## Affinity conductance of near-equilibrium deposition

### Premises and statement

A solid that grows by a reversible reaction draws reactants to its surface and releases gaseous products there. Write the reaction for one mole of solid as

$$\sum_j \nu_j X_j=\text{solid}, \tag{1}$$

with $\nu_j>0$ for reactants and $\nu_j<0$ for gaseous products, and let there be at least one of each. For the disproportionation $2\,\mathrm{GeI_2(g)}=\mathrm{Ge(s)}+\mathrm{GeI_4(g)}$ the coefficients are $+2$ for GeI₂ and $-1$ for GeI₄. Five premises are common to both derivations.

1. The temperature $T$ is uniform, and the solid is pure, with a fixed molar Gibbs energy $\mu_{\rm sol}$.
2. The $X_j$ are ideal gases, dilute in an inert carrier, and each is transported independently of the others.
3. The bulk gas is a reservoir with fixed partial pressures $p_j>0$. Reaction (1) takes place on the solid, and there is no other reaction.
4. The state is steady, and the boundaries are treated as fixed.
5. The solid is in equilibrium with the gas that touches it.

Let $J$ be the amount of solid formed per unit area and time, positive for deposition and negative for etching. Let $N_j$ be the molar flux of gas $j$ toward the surface and $p_j^s$ its partial pressure there. The mass-transfer coefficient $h_j$, which has the dimension of a velocity, is defined by

$$N_j=\frac{h_j}{RT}\,(p_j-p_j^s), \tag{2}$$

where $R$ is the gas constant.

With the standard pressure $p^\circ$, the chemical potentials in the reservoir are $\mu_j=\mu_j^\circ+RT\ln(p_j/p^\circ)$. The affinity $A$ is the Gibbs energy released when one mole of solid forms from reservoir gas:

$$A=\sum_j\nu_j\mu_j-\mu_{\rm sol}=RT\ln\Big[K\prod_j (p_j/p^\circ)^{\nu_j}\Big]. \tag{3}$$

Here $RT\ln K=\sum_j\nu_j\mu_j^\circ-\mu_{\rm sol}$ defines the equilibrium constant of (1). The result to be derived is that, to first order in $A$,

$$\boxed{\,J=\frac{A/RT}{RT\displaystyle\sum_j \frac{\nu_j^2}{h_jp_j}}\,} \tag{4}$$

We use the abbreviations

$$a=\frac{A}{RT},\qquad g_j=\frac{h_jp_j}{RT},\qquad r_j=\frac{\nu_j^2}{g_j},\qquad r=\sum_j r_j,\qquad f_j=\frac{r_j}{r}. \tag{5}$$

By (2), $g_j$ is the flux that gas $j$ would deliver to a surface held at $p_j^s=0$. We call $r_j$ the resistance of gas $j$, $f_j$ its share of the total, and $G=1/r$ the affinity conductance. In this notation the right side of (4) is $J_{\rm lin}=a/r=Ga$.

### First derivation: species balances and mass action

The first route finds the surface composition as a function of $J$ and imposes the law of mass action on it. Take the surface composition to be uniform, and let (2) hold with coefficients $h_j$ that are independent of $J$.

A stagnant plane film of thickness $\delta$ is one realisation. In the steady state the flux is the same at every height in the film, so Fick's law with a constant diffusivity $D_j$ makes the pressure profile linear. The flux is then $D_j(p_j-p_j^s)/(RT\delta)$, and $h_j=D_j/\delta$.

**Surface composition.** Nothing but the solid accumulates at the surface, so each mole deposited requires the arrival of $\nu_j$ moles of gas $j$:

$$N_j=\nu_jJ .$$

For a product this flux is negative during deposition, that is, directed away from the solid. Substitution in (2) gives

$$p_j^s=p_j\Big(1-\frac{\nu_jJ}{g_j}\Big). \tag{6}$$

During deposition the reactants are depleted at the surface and the products are enriched.

**Surface equilibrium.** Premise 5 says that the affinity vanishes when it is evaluated with the surface pressures:

$$K\prod_j(p_j^s/p^\circ)^{\nu_j}=1 .$$

Subtracting the logarithm of this equation from (3), divided by $RT$, removes $K$ and $p^\circ$. With (6),

$$a=\sum_j\nu_j\ln\frac{p_j}{p_j^s}=-\sum_j\nu_j\ln\Big(1-\frac{\nu_jJ}{g_j}\Big)\equiv F(J). \tag{7}$$

**Existence and uniqueness.** All surface pressures are positive on the interval $J_-<J<J_+$. The upper end $J_+$ is the smallest of $g_j/\nu_j$ among the reactants, and $-J_-$ is the smallest of $g_j/|\nu_j|$ among the products. On this interval

$$F'(J)=\sum_j\frac{\nu_j^2}{g_j-\nu_jJ}>0 .$$

At $J_+$ the surface pressure of a reactant vanishes and $F\to+\infty$. At $J_-$ that of a product vanishes and $F\to-\infty$. Equation (7) therefore has one root for every $a$, and since $F(0)=0$, the root has the sign of $a$.

**Expansion.** With $-\ln(1-x)=x+x^2/2+\dots$, equation (7) becomes

$$a=J\sum_j\frac{\nu_j^2}{g_j}+\frac{J^2}{2}\sum_j\frac{\nu_j^3}{g_j^2}+O(J^3).$$

The first sum is $r$, and the second is $r^2\sum_j f_j^2/\nu_j$. Inverting the series gives

$$J=\frac{a}{r}\Big[1-\frac a2\sum_j\frac{f_j^2}{\nu_j}+O(a^2)\Big]. \tag{8}$$

The leading term is (4). One factor $\nu_j$ in the resistance comes from the flux balance (6), and the other from the exponent in the law of mass action.

**A bound on the nonlinearity.** Put $u_j=\ln(p_j/p_j^s)$, so that $a=\sum_j\nu_ju_j$, and define

$$L(u)=\frac{1-e^{-u}}{u}=\int_0^1e^{-ut}\,dt .$$

The integral shows that $L$ is positive and decreasing, with $L(0)=1$. Equation (6) reads $\nu_jJ/g_j=u_jL(u_j)$, or

$$\nu_ju_j=\frac{r_jJ}{L(u_j)}. \tag{9}$$

For $a\ne0$, summing over $j$ and dividing by $rJ$ gives

$$\frac{J_{\rm lin}}{J}=\sum_j\frac{f_j}{L(u_j)} .$$

Thus $J/J_{\rm lin}$ is a weighted harmonic mean of the $L(u_j)$, and it lies between the smallest and the largest of them. By (9) all the terms $\nu_ju_j$ have the same sign, and they add up to $a$, so none exceeds $|a|$ in magnitude. It follows that

$$L(m)\le\frac{J}{J_{\rm lin}}\le L(-m),\qquad m=\frac{|a|}{\min_j|\nu_j|}. \tag{10}$$

Both limits tend to one as $m\to0$, and neither contains a pressure or a transfer coefficient. The condition $m\ll1$ is therefore sufficient for (4), however scarce any one gas may be.

### Second derivation: least dissipation

The second route treats the flux fields in the gas as the unknowns and selects them by a variational principle. For an isothermal system with linear friction, Onsager's principle of least dissipation states that, among the fluxes allowed by the conservation laws, the realised ones minimise

$$\Phi=\tfrac12W-P .$$

Here $W$ is the dissipated power, a quadratic form in the fluxes, and $P$ is the rate at which Gibbs energy is released.

**Admissible fluxes.** Let the carrier be at rest in a bounded, connected region $\Omega$ of any shape. Its boundary consists of the surface $\Sigma$ of the solid, of area $S$, a separate surface $\Gamma$ on which it meets the reservoir, and inert walls. The unit normal $\mathbf n$ points out of the gas. Steady molar flux fields $\mathbf N_j$ are admissible if

$$\nabla\cdot\mathbf N_j=0\ \text{ in }\Omega,\qquad \mathbf N_j\cdot\mathbf n=\nu_jq\ \text{ on }\Sigma,\qquad \mathbf N_j\cdot\mathbf n=0\ \text{ on the walls}.$$

The local deposition flux $q$ is common to all gases and may vary over $\Sigma$. The total deposition rate is $I=\int_\Sigma q\,dS$, and in this route $J=I/S$ is the mean flux.

**Released power.** Per unit time the reservoir loses $\nu_jI$ moles of gas $j$ at the potential $\mu_j$, and the solid gains $I$ moles at $\mu_{\rm sol}$. The contents of $\Omega$ do not change. Hence

$$P=\Big(\sum_j\nu_j\mu_j-\mu_{\rm sol}\Big)I=AI .$$

**Dissipated power.** By the Einstein relation, one mole of gas $j$ drifting through the carrier with velocity $\mathbf v_j$ meets a friction force of magnitude $RT|\mathbf v_j|/D_j$. At the molar concentration $c_j$ the flux is $\mathbf N_j=c_j\mathbf v_j$, and the power dissipated per unit volume is $RT|\mathbf N_j|^2/(D_jc_j)$. This expression is already of second order in the fluxes, so to that order $c_j$ takes its reservoir value $p_j/RT$. Premise 5 enters as the statement that the interface dissipates nothing. With uniform $D_j$,

$$W=\sum_j\frac{(RT)^2}{D_jp_j}\int_\Omega|\mathbf N_j|^2\,dV. \tag{11}$$

**Minimum at a fixed deposition rate.** Let $\varphi$ solve Laplace's equation in $\Omega$, with $\varphi=1$ on $\Sigma$, $\varphi=0$ on $\Gamma$ and zero normal derivative on the walls. Define the length

$$C=\int_\Omega|\nabla\varphi|^2\,dV=\int_\Sigma\frac{\partial\varphi}{\partial n}\,dS ,$$

where the second form follows from Green's identity. For any admissible field, the divergence theorem gives

$$\int_\Omega\mathbf N_j\cdot\nabla\varphi\,dV=\oint\varphi\,\mathbf N_j\cdot\mathbf n\,dS=\nu_jI .$$

The Cauchy–Schwarz inequality, applied to the left side, then yields

$$\int_\Omega|\mathbf N_j|^2\,dV\ge\frac{\nu_j^2I^2}{C}. \tag{12}$$

Equality holds for

$$\mathbf N_j=\frac{\nu_jI}{C}\,\nabla\varphi. \tag{13}$$

These fields are free of divergence and do not cross the walls. On $\Sigma$ they all belong to the same local flux $q=(I/C)\,\partial\varphi/\partial n$, whose integral is $I$. They are therefore admissible together, and they minimise every term of (11) at once.

**The transfer coefficient.** A gas with a uniform surface pressure has the diffusion profile $p_j-(p_j-p_j^s)\varphi$. By Fick's law its mean flux to the surface is $D_jC(p_j-p_j^s)/(RTS)$, and comparison with the definition (2) identifies

$$h_j=\frac{D_jC}{S}. \tag{14}$$

For a plane film $\varphi$ is linear, $C=S/\delta$ and $h_j=D_j/\delta$. For a solid sphere of radius $\rho_1$ inside a concentric reservoir boundary of radius $\rho_2$, the solution at radius $\rho$ is $\varphi=(1/\rho-1/\rho_2)/(1/\rho_1-1/\rho_2)$, so that

$$C=\frac{4\pi\rho_1\rho_2}{\rho_2-\rho_1},\qquad h_j=\frac{D_j\rho_2}{\rho_1(\rho_2-\rho_1)} .$$

**Minimum over the deposition rate.** Inserting (13) and (14) in (11) gives the least dissipation compatible with a given $J$:

$$\frac WS=(RT)^2J^2\sum_j\frac{\nu_j^2}{h_jp_j}=RT\,rJ^2. \tag{15}$$

What remains to be minimised is

$$\frac\Phi S=\tfrac12RT\,rJ^2-AJ .$$

Since $r>0$, this parabola has its minimum at $J=A/(RT\,r)$, which is (4). In this route $\nu_j$ appears squared because the dissipation is quadratic in the flux $\nu_jJ$, and the resistances add because the dissipated powers add.

**Recovery of the surface condition.** In the fields (13) the driving force $-\nabla\mu_j$ balances the friction, so $-\nabla\mu_j=(RT)^2\mathbf N_j/(D_jp_j)$. Integration from $\Gamma$ to any point of $\Sigma$ gives the surface potential $\mu_j^s$:

$$\mu_j-\mu_j^s=RT\,\frac{\nu_jJ}{g_j}.$$

Multiplying by $\nu_j$ and summing gives $\sum_j\nu_j(\mu_j-\mu_j^s)=RT\,rJ=A$. By (3), this means $\sum_j\nu_j\mu_j^s=\mu_{\rm sol}$ at every point of the surface. The equilibrium condition from which the first route starts is thus a consequence of the minimum in the second.

### What each route assumes

Both routes rest on premises 1 to 5. They differ in what they add and in the stage at which they take the departure from equilibrium to be small.

| | Balances and mass action | Least dissipation |
|---|---|---|
| Transport | Law (2) with $h_j$ independent of $J$ | Linear friction against a carrier at rest, uniform $D_j$ |
| Surface | Uniform composition | Any shape, local flux free to vary |
| Form of premise 5 | Law of mass action at the surface | No interfacial term in $W$ |
| Principle used | Conservation of each species | Conservation of each species and Onsager's principle |
| Small departure | Taken last, in the expansion of (7) | Taken first, in setting $c_j=p_j/RT$ |
| Further results | Nonlinear law (7), correction (8), bound (10) | Flux fields (13), coefficients (14) |

The first route assumes no mechanism behind $h_j$. It therefore covers a flowing gas whenever (2) holds with a uniform surface composition, but it needs the $h_j$ as inputs. Because it keeps the logarithmic dependence of the chemical potentials on pressure, it determines $J$ at any affinity and supplies the range of the linear law.

The second route computes the $h_j$ from the geometry, and by (14) the ratio $h_j/D_j$ is the same for all gases. It assumes nothing about the uniformity of the surface composition, which comes out of the minimisation. Because its functional is cut off at second order in the fluxes, it determines the slope of $J(A)$ at $A=0$ and leaves the curvature undetermined.

Premise 5 can be relaxed in the same way in both routes. Suppose that the surface under a plane film, where the flux is uniform, reacts at the rate $J=j_0A_s/RT$, where $A_s$ is the affinity at the surface and $j_0$ is an exchange flux. In the first route (7) becomes $a=F(J)+J/j_0$. In the second, the interface adds $A_sJ=RTJ^2/j_0$ to $W/S$. Either way, to first order,

$$J=\frac{a}{r+1/j_0}.$$

The surface step is one more series resistance, and premise 5 is the limit $j_0r\to\infty$.

### Germanium from GeI₂: limitation by the product

The resistance $r_j$ does not depend on the sign of $\nu_j$. A product and a reactant with equal values of $\nu_j^2/(h_jp_j)$ therefore limit the rate equally. By (9), to first order, gas $j$ takes up the fraction $f_j$ of the affinity, and by (15) it causes the same fraction of the dissipation. Differentiation of $G=1/r$ also gives $\partial\ln G/\partial\ln h_j=f_j$.

Label GeI₂ by the subscript 2 and GeI₄ by the subscript 4, and put $\kappa=K/p^\circ$. Then

$$a=\ln\frac{\kappa p_2^2}{p_4},\qquad r=RT\Big(\frac{4}{h_2p_2}+\frac{1}{h_4p_4}\Big). \tag{16}$$

The product has the larger resistance when $p_4/p_2<h_2/(4h_4)$. As $a\to0$ the bulk composition approaches the equilibrium curve $p_4=\kappa p_2^2$, on which

$$G=\frac{h_2p_2}{4RT}\,\frac{p_2}{p_2+p^*},\qquad f_4=\frac{p^*}{p_2+p^*},\qquad p^*=\frac{h_2}{4h_4\kappa}. \tag{17}$$

For $p_2\gg p^*$ the supply of GeI₂ sets the conductance, which is proportional to $p_2$. For $p_2\ll p^*$ the removal of GeI₄ sets it, and it is proportional to $p_2^2$.

For this reaction (7) can be solved in closed form. With $y=1-2J/g_2$ and $\beta=g_2/(2g_4)$ it becomes $e^ay^2=1+\beta(1-y)$, and the positive root gives

$$J=\frac{g_2}{2}\left[1-\frac{2(1+\beta)}{\beta+\sqrt{\beta^2+4e^a(1+\beta)}}\right]. \tag{18}$$

Consider a model of this system at 700 K, in which the two iodides are the reacting gases and germanium is the single condensed phase. Assume $K$ = 100 for a standard pressure of 100 kPa. Assume also a stagnant plane film with $\delta$ = 1 cm, and diffusivities $D_2$ = 1 cm²/s and $D_4$ = 0.8 cm²/s. The numbers that follow rest on these assumed parameters and belong to the model.

The transfer coefficients are $h_2$ = 1 cm/s and $h_4$ = 0.800 cm/s, and the crossover pressure is $p^*$ = 312.5 Pa. Fix the affinity at $a$ = 0.1, or $A$ = 582 J/mol, by choosing $p_4=\kappa p_2^2e^{-a}$ at each $p_2$. The share $f_4$ and the flux $J_{\rm lin}$ then follow from (16).

| $p_2$ (Pa) | $p_4$ (Pa) | $f_4$ | $J_{\rm lin}$ (mol m⁻² s⁻¹) | $J/J_{\rm lin}$ from (8) | $J/J_{\rm lin}$ from (18) |
|---|---|---|---|---|---|
| 10 | 0.0905 | 0.972 | 1.21 × 10⁻⁸ | 1.047 | 1.049 |
| 100 | 9.05 | 0.775 | 9.64 × 10⁻⁷ | 1.029 | 1.029 |
| 300 | 81.4 | 0.535 | 5.99 × 10⁻⁶ | 1.009 | 1.008 |
| 1000 | 905 | 0.257 | 3.19 × 10⁻⁵ | 0.989 | 0.989 |

Every ratio in the last column lies between the limits 0.952 and 1.052 set by (10). In the last row the reactant has the larger resistance. In the first row GeI₄ accounts for 97.2 percent of the total, and leaving its term out of (4) would overstate the flux by a factor of 35.5.

The flux bends from a $p_2^2$ law at low pressure, where the removal of GeI₄ limits it, to a law linear in $p_2$ at high pressure, where the supply of GeI₂ does. The figure shows $J_{\rm lin}$ for the model at 700 K and fixed $a$ = 0.1, together with the fluxes $a/r_2$ and $a/r_4$ that each resistance alone would allow, which cross at $p_2=p^*e^a$ = 345 Pa. The points are the full solution (18) at the four pressures of the table, and they lie close to the curve for $J_{\rm lin}$ on both sides of the crossover.

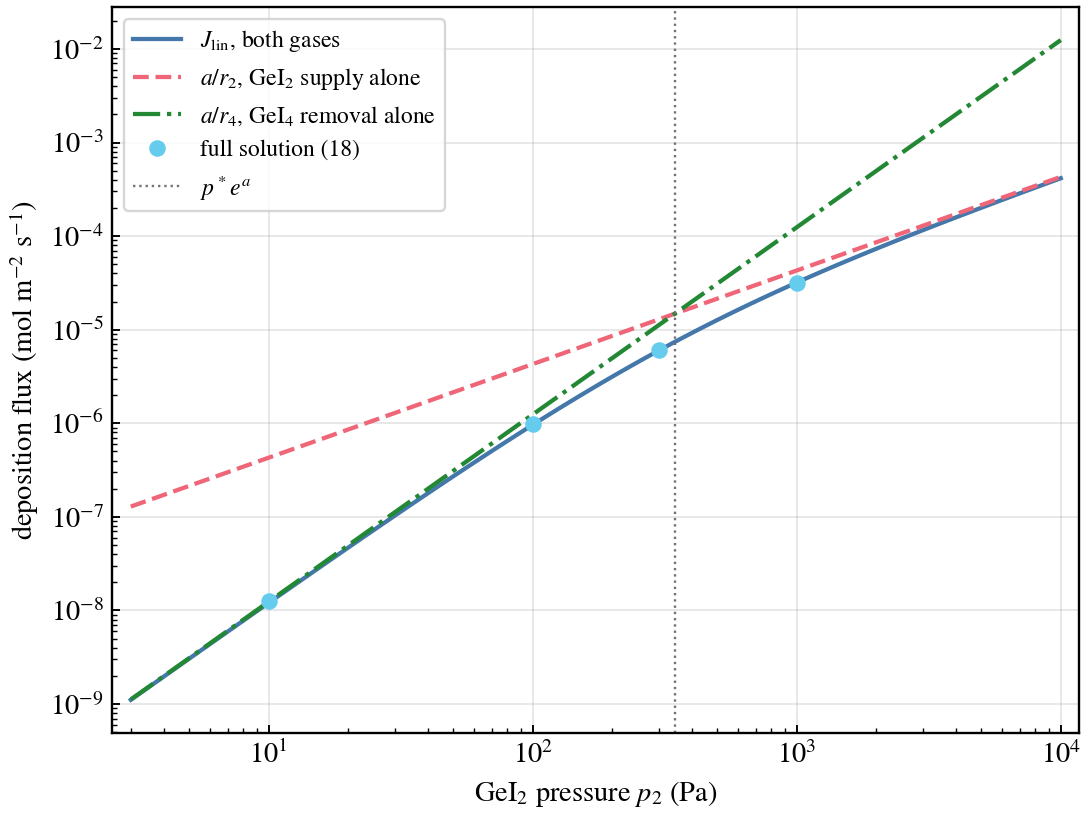

The limitation by a scarce product refers to a comparison at fixed affinity. If instead $p_4$ is lowered at fixed $p_2$, the affinity rises along with the resistance. The surface condition and (6) give

$$p_4=\kappa\Big(p_2-\frac{2RTJ}{h_2}\Big)^2-\frac{RTJ}{h_4},\qquad \frac{dp_4}{dJ}=-RT\Big(\frac{4\kappa p_2^s}{h_2}+\frac1{h_4}\Big)<0 ,$$

so removing product from the bulk gas increases the flux. The increase is bounded, because during deposition $p_4^s=\kappa(p_2^s)^2<\kappa p_2^2$, and (2) then requires

$$J<\frac{h_4\kappa p_2^2}{RT}=\frac{g_2}{2}\,\frac{p_2}{2p^*}.$$

For the first row of the table this ceiling is 1.6 percent of the flux $g_2/2$ that the supply of GeI₂ could sustain. Even as the bulk gas is emptied of GeI₄, the growth rate there is limited by the small pressure of GeI₄ that surface equilibrium allows to drive the product away.